# Early void growth in a confined line: drift and release of thermal tension

## Statement

A long confined metal line carries a uniform tension $s_0$. At $t=0$ a void opens across the full section at the cathode end, where electrons enter the line. Its length then grows as

$$
L_v(t)=v\,t+\frac{2s_0}{B}\sqrt{\frac{\kappa t}{\pi}},
\qquad
v=\frac{D\,e|Z^*|\rho j}{k_BT},
\qquad
\kappa=\frac{DB\Omega}{k_BT}.
\tag{1}
$$

The first term is the drift of atoms under the electron wind. The second is the displacement of atoms from the void surface into the stretched metal as its tension relaxes.

**Symbols.** $D$ is the effective atomic diffusivity along the line, $e$ the elementary charge, $|Z^*|$ the magnitude of the effective charge number, $\rho$ the resistivity, $j$ the magnitude of the current density, $\Omega$ the atomic volume, $k_B$ the Boltzmann constant and $T$ the temperature. The modulus $B$ links atomic concentration and stress, as defined in premise 2.

**Conventions.** The coordinate $x$ starts at the void and points into the line. Electrons flow towards $+x$. The hydrostatic stress $\sigma$ is positive in tension, and the atomic flux $J$ is positive towards $+x$.

## Premises

1. Transport is one-dimensional. $D$, $T$, $\rho$ and $j$ are uniform and constant. A conducting liner carries the current past the void, and no atoms cross the void.
2. The number $C$ of atoms per unit volume of the confined line obeys $dC/C=-d\sigma/B$ with constant $B$. Stresses are small compared with $B$, so $C$ is replaced by $1/\Omega$ wherever it appears as a factor.
3. The void surface is free of stress, and its capillary stress is set to zero. The void starts with zero length.
4. The line is long: the disturbance from its far end has not reached the void. The finite-line calculation below turns this into a bound.
5. The void is short compared with the diffusion length $\sqrt{\kappa t}$, so the condition at its surface is imposed at $x=0$. The moving-edge calculation below gives the parameter that must be small.

## Proof

### Step 1: the atomic flux

When an atom is added at a site under tension $\sigma$, the surrounding load does the work $\Omega\sigma$. The chemical potential is therefore

$$
\mu=\mu_0-\Omega\sigma .
$$

Its gradient exerts the force $-\partial\mu/\partial x=\Omega\,\partial\sigma/\partial x$ on an atom, which points towards higher tension. The electron wind adds the force $e|Z^*|\rho j$ towards $+x$.

By the Nernst–Einstein relation, an atom under a force $f$ drifts at the velocity $Df/(k_BT)$. Multiplying by the concentration $1/\Omega$ gives

$$
J=\frac{D}{\Omega k_BT}\left(\Omega\frac{\partial\sigma}{\partial x}+e|Z^*|\rho j\right).
$$

With $v$ and $\kappa$ from (1), the volume flux per unit area is

$$
\Omega J=v+\frac{\kappa}{B}\frac{\partial\sigma}{\partial x}.
\tag{2}
$$

### Step 2: the equation for the stress

Conservation of atoms reads $\partial C/\partial t=-\partial J/\partial x$. Premise 2 gives $\partial C/\partial t=-(1/\Omega B)\,\partial\sigma/\partial t$, so

$$
\frac{\partial\sigma}{\partial t}=B\Omega\frac{\partial J}{\partial x}.
$$

Tension rises where more atoms leave than arrive. Inserting (2), in which $v$ is uniform, yields

$$
\frac{\partial\sigma}{\partial t}=\kappa\frac{\partial^2\sigma}{\partial x^2}.
\tag{3}
$$

The wind drops out of the equation inside the line because a uniform flux neither collects nor removes atoms there. It remains in the flux at the void.

### Step 3: the rate of void growth

In a time $dt$, the number $J(0,t)\,dt$ of atoms per unit area leaves the void surface. Each atom vacates the volume $\Omega$. No atoms arrive across the void, hence

$$
\frac{dL_v}{dt}=\Omega J(0,t)
=v+\frac{\kappa}{B}\left.\frac{\partial\sigma}{\partial x}\right|_{x=0}.
\tag{4}
$$

What remains is the stress gradient at the void.

### Step 4: the stress profile

Equation (3) is solved for $x>0$ with

$$
\sigma(x,0)=s_0,\qquad \sigma(0,t)=0,\qquad \sigma(x\to\infty,t)=s_0 .
$$

These conditions contain no length, so set $\sigma=s_0\,g(\eta)$ with $\eta=x/(2\sqrt{\kappa t})$. Then

$$
\frac{\partial\sigma}{\partial t}=-\frac{s_0\,\eta}{2t}\,g'(\eta),
\qquad
\kappa\frac{\partial^2\sigma}{\partial x^2}=\frac{s_0}{4t}\,g''(\eta),
$$

and (3) becomes

$$
g''+2\eta g'=0 .
$$

One integration gives $g'=A\,e^{-\eta^2}$. The conditions $g(0)=0$ and $g(\infty)=1$, together with $\int_0^\infty e^{-\eta^2}d\eta=\sqrt\pi/2$, fix $A=2/\sqrt\pi$. Therefore

$$
\sigma(x,t)=s_0\,\mathrm{erf}\!\left(\frac{x}{2\sqrt{\kappa t}}\right),
\qquad
\left.\frac{\partial\sigma}{\partial x}\right|_{x=0}=\frac{s_0}{\sqrt{\pi\kappa t}} .
\tag{5}
$$

### Step 5: integration in time

Inserting (5) into (4) gives

$$
\frac{dL_v}{dt}=v+\frac{s_0}{B}\sqrt{\frac{\kappa}{\pi t}} .
\tag{6}
$$

The second term diverges at $t=0$, but its integral is finite because $\int_0^t u^{-1/2}du=2\sqrt t$. With $L_v(0)=0$, integration gives (1). $\square$

### The same relief term from an atom count

The metal at $x$ has gained atoms while its tension fell from $s_0$ to $\sigma$. By premise 2, the gain is the fraction $(s_0-\sigma)/B$ of the atoms there. The total volume gained per unit area is

$$
\int_0^\infty\frac{s_0-\sigma}{B}\,dx
=\frac{s_0}{B}\,2\sqrt{\kappa t}\int_0^\infty \mathrm{erfc}(\eta)\,d\eta
=\frac{2s_0}{B}\sqrt{\frac{\kappa t}{\pi}},
$$

since $\int_0^\infty\mathrm{erfc}(\eta)\,d\eta=1/\sqrt\pi$. This equals the second term of (1): the atoms missing from that part of the void have filled the relaxed zone next to it.

## How long the line must be

Let the line end at $x=L$ in a barrier that atoms cannot cross. Equation (2) with $J(L,t)=0$ requires $\partial\sigma/\partial x=-vB/\kappa$ at $x=L$. The other conditions stay as before.

Take the Laplace transform $\hat\sigma(x,p)=\int_0^\infty e^{-pt}\sigma\,dt$ and write $q=\sqrt{p/\kappa}$. Equation (3) becomes $\kappa\hat\sigma''=p\hat\sigma-s_0$. The solution that vanishes at $x=0$ is

$$
\hat\sigma=\frac{s_0}{p}\left(1-\cosh qx\right)+b\sinh qx .
$$

The condition at $x=L$ fixes $b$:

$$
b=\frac{s_0}{p}\tanh qL-\frac{vB}{\kappa pq}\,\frac{1}{\cosh qL}.
$$

Since $\hat\sigma'(0)=qb$, the transform of the growth rate (4) is

$$
\frac{v}{p}\left(1-\frac{1}{\cosh qL}\right)+\frac{s_0}{B}\sqrt{\frac{\kappa}{p}}\,\tanh qL .
$$

Now expand in powers of $e^{-qL}$:

$$
\frac{1}{\cosh qL}=2\sum_{n=0}^\infty(-1)^n e^{-(2n+1)qL},
\qquad
\tanh qL=1+2\sum_{n=1}^\infty(-1)^n e^{-2nqL}.
$$

For $a\ge0$, the function $e^{-a\sqrt p}/p$ is the transform of $\mathrm{erfc}(a/2\sqrt t)$, and $e^{-a\sqrt p}/\sqrt p$ is the transform of $e^{-a^2/4t}/\sqrt{\pi t}$. Inverting term by term gives

$$
\begin{aligned}
\frac{dL_v}{dt}={}&v\left[1-2\sum_{n=0}^\infty(-1)^n\,\mathrm{erfc}\!\left(\frac{(2n+1)L}{2\sqrt{\kappa t}}\right)\right]\\
&+\frac{s_0}{B}\sqrt{\frac{\kappa}{\pi t}}\left[1+2\sum_{n=1}^\infty(-1)^n e^{-n^2L^2/(\kappa t)}\right].
\end{aligned}
\tag{7}
$$

Both sums alternate in sign, and their terms decrease in magnitude. Each sum is therefore bounded by its first term. Compared with (6), the far end lowers the drift rate by at most the fraction $\delta_w$ and the relief rate by at most the fraction $\delta_r$, where

$$
\delta_w=2\,\mathrm{erfc}\!\left(\frac{L}{2\sqrt{\kappa t}}\right),
\qquad
\delta_r=2\,e^{-L^2/(\kappa t)} .
\tag{8}
$$

Both bounds increase with time. Their values at $t$ therefore also bound the fractional reductions of the two lengths accumulated up to $t$. A line is long in the sense of premise 4 when $\delta_w$ and $\delta_r$ are small.

## How short the void must be

The void surface lies at $x=L_v(t)$. In the coordinate $\xi=x-L_v(t)$ it is at rest, and (3) becomes

$$
\frac{\partial\sigma}{\partial t}=\kappa\frac{\partial^2\sigma}{\partial\xi^2}+\frac{dL_v}{dt}\frac{\partial\sigma}{\partial\xi}.
$$

Scale the distance by the diffusion length, $z=\xi/\sqrt{\kappa t}$, and multiply by $t$. At fixed $z$ on the left,

$$
t\frac{\partial\sigma}{\partial t}
=\frac{\partial^2\sigma}{\partial z^2}
+\left(\frac z2+\epsilon\right)\frac{\partial\sigma}{\partial z},
\qquad
\epsilon=\sqrt{\frac t\kappa}\,\frac{dL_v}{dt}.
$$

The motion of the edge enters through $\epsilon$. Setting $\epsilon=0$ recovers the problem of Step 4. With (6),

$$
\epsilon=v\sqrt{\frac t\kappa}+\frac{s_0}{\sqrt\pi\,B}.
\tag{9}
$$

Premise 5 thus requires $s_0\ll B$ and $t\ll\kappa/v^2$. Equation (1) is the leading order in $\epsilon$.

## Consequences

**Crossover.** The two terms of (1) are equal at

$$
t_*=\frac{4s_0^2\kappa}{\pi B^2v^2}.
\tag{10}
$$

Relief gives the larger part of the void length before $t_*$, and drift gives the larger part afterwards. The two rates in (6) are already equal at $t_*/4$.

**Void at the anode end.** If the void opens where electrons leave the line, the wind pushes atoms towards it, and $v$ changes sign in (2). The length becomes

$$
L_v(t)=\frac{2s_0}{B}\sqrt{\frac{\kappa t}{\pi}}-v\,t .
$$

This void grows until $t_*/4$, reaches the length $vt_*/4$, then shrinks and closes at $t_*$.

## Numerical illustration: a model Al-Cu line

**Conditions.** A line of length $L=$ 200 µm carries 2 × 10⁶ A/cm² at 500 K. The void opens at its cathode end, and its length is sought after 36000 s.

**Assumed parameters.** The model takes $D=$ 100 nm²/s, $|Z^*|=$ 4, $\rho=$ 50 Ω nm, $\Omega=$ 0.017 nm³ and an initial tension $s_0=$ 200 MPa. It also assumes a perfectly rigid confinement and the room-temperature elastic constants of aluminium for the alloy.

**Modulus.** Let $N$ atoms fill a rigid cavity of volume $V$ under hydrostatic tension. With the bulk modulus $K$, $V=N\Omega(1+\sigma/K)$. Since $V$ is fixed, $dN/N=-d\sigma/K$ to leading order in $\sigma/K$, so $B=K$.

In a cubic crystal, equal strains $\varepsilon$ along the three axes produce the stress $(C_{11}+2C_{12})\varepsilon$ and the volume strain $3\varepsilon$. Hence $K=(C_{11}+2C_{12})/3$. With $C_{11}=$ 106.75 GPa and $C_{12}=$ 60.41 GPa (compiled values, Blaschke),

$$
B=\frac{C_{11}+2C_{12}}{3}=\text{75.9 GPa}.
$$

**Transport.** The definitions in (1) give

- a drift velocity $v=$ 0.00928 nm/s,
- a stress diffusivity $\kappa=$ 0.0187 µm²/s,
- a diffusion length $\sqrt{\kappa t}=$ 25.9 µm.

**Void length.** The two terms of (1) and their sum are

| Contribution | Length (nm) |
|---|---|
| Drift, $vt$ | 334 |
| Release of tension, $(2s_0/B)\sqrt{\kappa t/\pi}$ | 77.2 |
| Void length $L_v$ | 411 |

The crossover time (10) is 1920 s. It is shorter than the chosen time, so drift supplies the larger part of the void.

Step 5 gives the void length as the sum of a drift term and a relief term, plotted here against time for the model line at 500 K, 2 × 10⁶ A/cm² and $s_0=$ 200 MPa. On the logarithmic axes both terms are straight lines, with the drift line twice as steep as the relief line. They cross at $t_*$, where each supplies half of the void length.

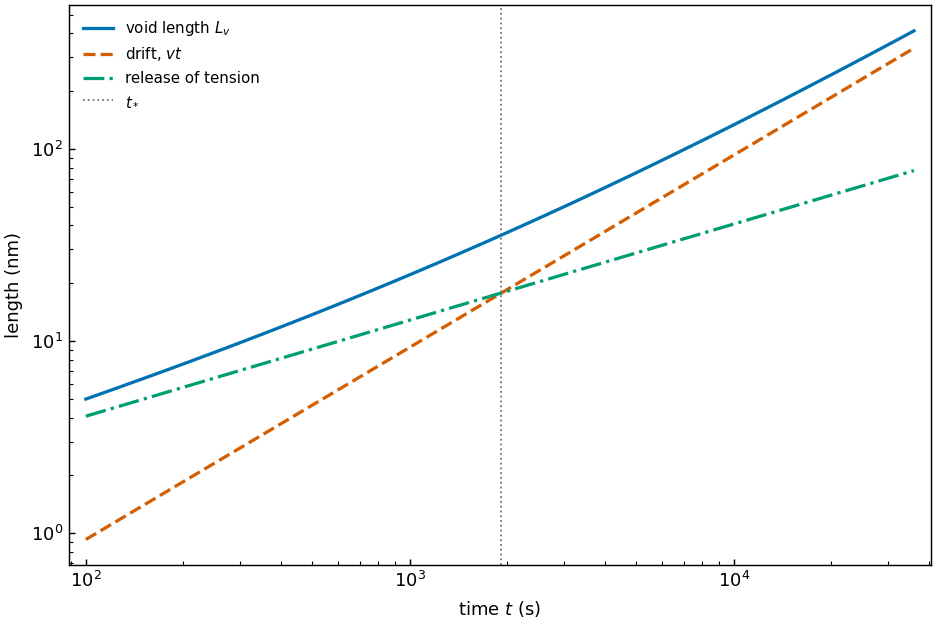

**Check of the premises.** The bounds (8) are $\delta_w=$ 9.9 × 10⁻⁸ and $\delta_r=$ 2.9 × 10⁻²⁶, and the edge parameter (9) is $\epsilon=$ 0.014. All three are below 0.05. For this model line, the void is 411 nm long after 36000 s, of which the release of thermal tension contributes 18.8 %.